Appendix: Three XOR gates and the quadratic glitch count

A.1 Circuit and conventions

A linear chain of n two-input XOR gates computes the parity of n + 1 input bits x₀, x₁, …, xₙ. Gate 1 combines x₀ and x₁. Gate k, for k ≥ 2, combines the output of gate k − 1 with x_k. The output of gate k is called y_k, and ⊕ denotes addition modulo 2, so that the settled outputs are

y_k = x₀ ⊕ x₁ ⊕ … ⊕ x_k.

Time t is measured in gate delays. Every gate has the same delay 1 and passes on every change of its logic function, however short the resulting pulse (pure transport delay). If both inputs of a gate change at the same instant, its function is evaluated once, with both new values. Wires have no delay.

At t = 0 all inputs change together from an old vector x to a new vector x′. Before that instant the chain is settled, and the next vector arrives no earlier than t = n. The bits of both vectors are independent and take the values 0 and 1 with probability 1/2 each. The flips

d_i = x_i ⊕ x_i′

are then also independent and equal to 1 with probability 1/2.

A transition is a change of a gate output in either direction. N_k is the number of transitions of gate k caused by one new vector, and Tₙ = N₁ + … + Nₙ is the count for the chain. The settled change Z_k is 1 if the old and new settled values of y_k differ, and 0 otherwise. It is the number of transitions that gate k would make with zero delay. The excess N_k − Z_k counts glitch transitions. It is even, because an even number of transitions returns a node to its starting value and an odd number does not. Transitions of the primary inputs are not counted.

The smallest model used here has three gates and four inputs. One gate has no glitches, since both its inputs change together. Two gates do have them, but their three inputs cannot form a full binary tree. Three gates give both a chain with glitches and a full tree for the same four inputs. They also supply three successive chain counts, the smallest number from which a departure from linear growth can be read.

A.2 The three-gate chain in closed form

For t ≥ 0 the outputs obey

y₁(t + 1) = x₀′ ⊕ x₁′,
y₂(t + 1) = y₁(t) ⊕ x₂′,
y₃(t + 1) = y₂(t) ⊕ x₃′,

with the old settled values at t = 0. Let Δ_k(t) = y_k(t) ⊕ y_k(t − 1), which is 1 if gate k makes a transition at time t.

The first step compares the old settled value with the value at t = 1. For gate 2,

Δ₂(1) = [y₁(0) ⊕ x₂′] ⊕ [y₁(0) ⊕ x₂] = d₂,

and in the same way Δ₃(1) = d₃. Gate 1 sees both of its inputs change at once, so Δ₁(1) = d₀ ⊕ d₁, and it makes no later transition. In later steps the new input bit cancels from the difference:

Δ₂(t + 1) = Δ₁(t),  Δ₃(t + 1) = Δ₂(t),  t ≥ 1.

An XOR gate thus repeats each transition of its predecessor one delay later, and adds one of its own at t = 1 if its side input has flipped. The two kinds of event never coincide, because the repeated ones start at t = 2.

With the abbreviations

e₁ = d₀ ⊕ d₁,  e₂ = d₂,  e₃ = d₃,

the counts are

N₁ = e₁,
N₂ = e₁ + e₂,
N₃ = e₁ + e₂ + e₃,

where the plus sign is ordinary addition. Their sum is

T₃ = 3e₁ + 2e₂ + e₃.

The weight of each bit is the number of gates that its transition passes through. The settled changes contain the same bits, added modulo 2:

Z₁ = e₁,  Z₂ = e₁ ⊕ e₂,  Z₃ = e₁ ⊕ e₂ ⊕ e₃.

The difference between ordinary and modulo-2 addition is therefore the whole of the glitch count.

An example shows the three waveforms. Let the old inputs be 0, 0, 0, 0 and the new inputs x₀′ = 0 and x₁′ = x₂′ = x₃′ = 1. Then e₁ = e₂ = e₃ = 1, and the outputs at successive times are

t      0  1  2  3
y₁     0  1  1  1
y₂     0  1  0  0
y₃     0  1  0  1

Gate 1 makes one transition, gate 2 makes two and gate 3 makes three. Gate 2 ends where it began, so both of its transitions are glitch transitions. Gate 3 has one settled change and two glitch transitions.

A.3 All cases and their averages

The bit e₁ is the sum modulo 2 of two independent fair bits and is itself fair. Since e₂ and e₃ depend on other flips, the three bits are independent, and their eight patterns are equally probable. With Z = Z₁ + Z₂ + Z₃ the complete list is

e₁ e₂ e₃   N₁ N₂ N₃   T₃   Z   T₃ − Z
0  0  0    0  0  0    0    0   0
0  0  1    0  0  1    1    1   0
0  1  0    0  1  1    2    2   0
0  1  1    0  1  2    3    1   2
1  0  0    1  1  1    3    3   0
1  0  1    1  1  2    4    2   2
1  1  0    1  2  2    5    1   4
1  1  1    1  2  3    6    2   4

Averaging the columns gives

⟨N₁⟩ = 1/2,  ⟨N₂⟩ = 1,  ⟨N₃⟩ = 3/2,
⟨T₃⟩ = 3,  ⟨Z⟩ = 3/2,  ⟨T₃ − Z⟩ = 3/2.

Half of the transitions in the three-gate chain are therefore glitch transitions.

Later gates do not act back on earlier ones. The first one, two and three gates of this circuit are thus themselves chains with n = 1, 2 and 3, and their mean counts are 1/2, 3/2 and 3. The successive increments are 1 and 3/2, and the second difference is 1/2. A linear law would have second difference zero. A quadratic law an² has second difference 2a, so the three-gate model already gives the coefficient a = 1/4 that the general chain will show.

The distribution follows as well. For a dummy variable z, independence of the three bits gives

⟨z^T₃⟩ = (1 + z)(1 + z²)(1 + z³)/8
= (1 + z + z² + 2z³ + z⁴ + z⁵ + z⁶)/8.

The coefficient of each power is the probability of that count. The value 3 has probability 1/4, and each of the other values from 0 to 6 has probability 1/8. A fair bit has variance 1/4, so the variance of T₃ is (3² + 2² + 1²)/4 = 7/2.

A.4 The same parity from a balanced tree

The same three gates can be connected as a tree. Gates A and B form x₀ ⊕ x₁ and x₂ ⊕ x₃, and gate C combines their outputs. The final output is again the parity of the four inputs.

Gates A and B each see their inputs change at t = 0 and make at most one transition, at t = 1. Gate C therefore sees its inputs change at one common instant and makes at most one transition, at t = 2. With a = d₀ ⊕ d₁ and b = d₂ ⊕ d₃ the count is

T_tree = a + b + (a ⊕ b).

The bits a and b are independent and fair. If both are 0, the count is 0. In the other three cases it is 2. Hence

⟨T_tree⟩ = (3/4) · 2 = 3/2.

This equals the zero-delay mean of the chain and is half of the chain's actual mean. The tree removes all glitch transitions, because each gate output goes from its old to its new settled value in at most one step.

The equality with the zero-delay chain concerns the mean. The distributions differ: the table gives the chain's Z the values 0, 1, 2 and 3 with probabilities 1/8, 3/8, 3/8 and 1/8, while the tree makes either 0 or 2 transitions.

A.5 From transitions to energy

Each gate output is loaded by a constant capacitance C to ground, and every transition swings fully between 0 and the supply voltage V. Leakage, direct current from supply to ground and the charging of nodes inside the gates are left out of the model.

While a node rises, the current C dv/dt flows through the pull-up network, across which the voltage is V − v. The energy dissipated there is

∫₀^V C (V − v) dv = CV²/2.

While the node falls, the stored energy CV²/2 is dissipated in the pull-down network. Rising and falling transitions thus dissipate the same amount, whatever the current-voltage relation of the transistors, and a vector that causes T transitions dissipates

E = T CV²/2.

The supply delivers CV² per rising transition. Since rising and falling transitions alternate at each node, their numbers differ by at most one over any sequence of vectors. The mean energy drawn per vector over a long sequence is therefore also ⟨T⟩ CV²/2.

For V = 0.8 V and C = 2 fF one transition dissipates 0.640 fJ. The three-gate chain dissipates on average 1.92 fJ per vector and the three-gate tree 0.960 fJ.

A.6 Comparison with the chain of n gates

The rules of section A.2 hold at every position in a longer chain. For k ≥ 2,

Δ_k(1) = d_k,  Δ_k(t + 1) = Δ_{k−1}(t),  t ≥ 1.

With e₁ = d₀ ⊕ d₁ and e_k = d_k for k ≥ 2, repeated use of the second rule gives

Δ_k(t) = e_{k−t+1} for 1 ≤ t ≤ k,

and Δ_k(t) = 0 for t > k. Gate k has k possible transition times, and at each of them it makes a transition with probability 1/2. Hence

⟨N_k⟩ = k/2,
⟨Tₙ⟩ = Σ_{k=1}^{n} k/2 = n(n + 1)/4.

The settled change Z_k is the sum modulo 2 of independent fair bits and is therefore itself fair. The zero-delay mean of the chain is n/2. Subtraction gives the mean number of glitch transitions,

n(n + 1)/4 − n/2 = n(n − 1)/4,

and division gives the factor by which glitches raise the mean count,

⟨Tₙ⟩/(n/2) = (n + 1)/2.

For n = 3 these expressions give 3, 3/2, 3/2 and 2 for the chain count, the zero-delay count, the glitch count and the factor. They agree with the enumeration of section A.3.

The chain's mean count starts together with the zero-delay count at n = 1 and then curves upward away from its straight line; the vertical gap between them is the mean number of glitch transitions. Plotted are both means per vector against the number of gates n, for independent fair input bits, with continuous curves drawn through the values at whole n.

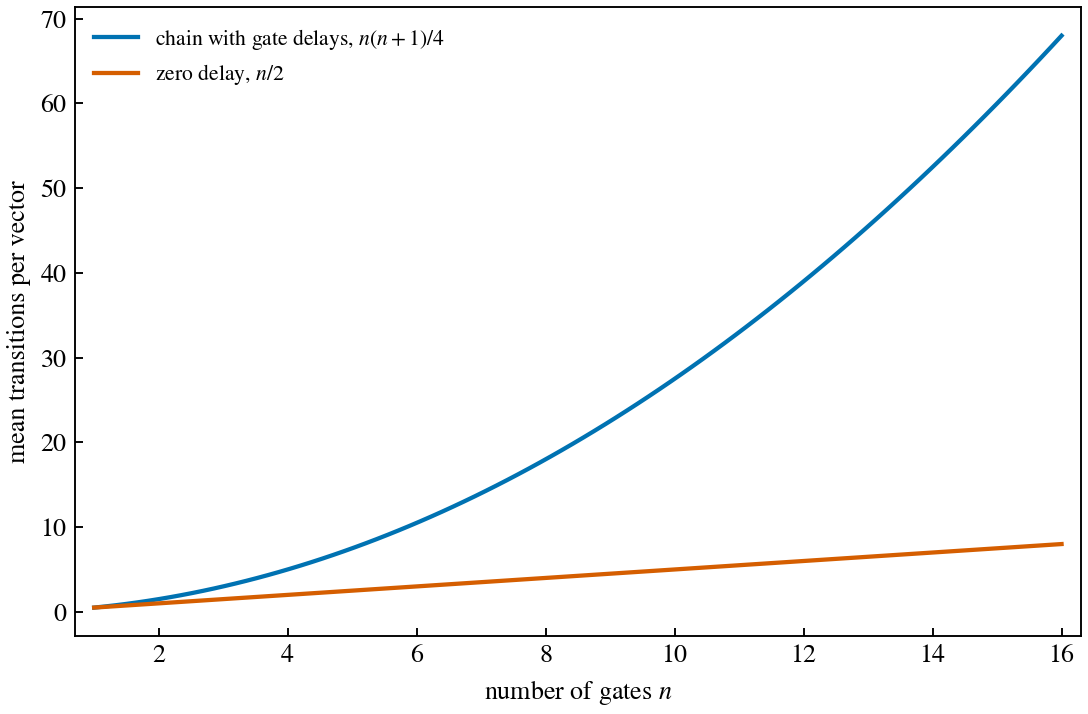

The weighted sum also carries over. The bit e_j passes through the gates j, j + 1, …, n, so

Tₙ = Σ_{j=1}^{n} (n + 1 − j) e_j.

Its greatest value, reached when all e_j are 1, is n(n + 1)/2, twice the mean. Its variance is

Var Tₙ = (1/4) Σ_{j=1}^{n} j² = n(n + 1)(2n + 1)/24,

which is 7/2 for n = 3. The ratio of standard deviation to mean is

√[2(2n + 1)/(3n(n + 1))],

and it tends to zero as n grows.

The tree generalises under one condition: the changes at the two inputs of every gate must arrive together. Each gate then makes at most one transition. It makes that transition if an odd number of the primary inputs below it have flipped, which has probability 1/2. A balanced tree of n gates therefore makes n/2 transitions on average. When all inputs change together, a full binary tree with n + 1 = 2^m inputs meets the condition.

A.7 Sixteen gates

For a chain of n = 16 gates with the supply voltage and node capacitance of section A.5, the formulas give

Quantity per vector             Transitions    Energy (fJ)
Zero-delay mean                 8              5.12
Mean of glitch transitions      60             38.4
Mean of the chain               68             43.5
Standard deviation of chain     19.3           12.4
Greatest value of chain         136            87.0

Glitches raise the mean energy by the factor 8.5. The last gate alone makes 8 transitions on average, as many as the whole chain would make with zero delay.

This chain has 17 inputs, which is not a power of two. A balanced arrangement with the same number of gates combines 16 of the inputs in a full tree of 15 gates and four levels. The remaining gate combines the result with the last input, which must be launched four gate delays after the others. Each gate then receives its input changes together, and the gate outputs dissipate on average 5.12 fJ per vector. The energy of the circuit that delays the last input is not part of this count.

A.8 Inputs that flip less often

The quadratic law does not depend on fair flips. Let the flips d_i still be independent, but equal to 1 with probability p, where 0 < p ≤ 1. The rules for Δ_k contain no probabilities and remain valid. The mean of e₁ is now 2p(1 − p), the probability that exactly one of two inputs flips, and the mean of every other e_j is p. Since e₁ has weight n and the other weights add up to n(n − 1)/2,

⟨Tₙ⟩ = 2p(1 − p) n + p n(n − 1)/2.

For three gates this is 9p − 6p², and p = 1/2 gives back the value 3.

The settled change of gate k requires an odd number of flips among k + 1 inputs. The mean of (−1)^d for one flip is 1 − 2p, and the mean of the product over k + 1 independent flips is (1 − 2p)^(k+1). The probability of an odd number is therefore

⟨Z_k⟩ = [1 − (1 − 2p)^(k+1)]/2.

Summing this geometric series over the chain gives the zero-delay mean

n/2 − (1 − 2p)² [1 − (1 − 2p)ⁿ]/(4p).

With an assumed flip probability p = 0.1, the chain of 16 gates makes 14.9 transitions per vector on average, against 6.45 with zero delay. The factor due to glitches is 2.31, smaller than for fair flips.

The coefficient of n² in the chain's mean is p/2, which is positive for every p in the stated range. The zero-delay count cannot exceed n, because each gate has at most one settled change. Under the delay conventions of section A.1, independent input flips of any fixed nonzero probability thus make the mean count of the chain grow quadratically, while its zero-delay count is bounded by a linear law.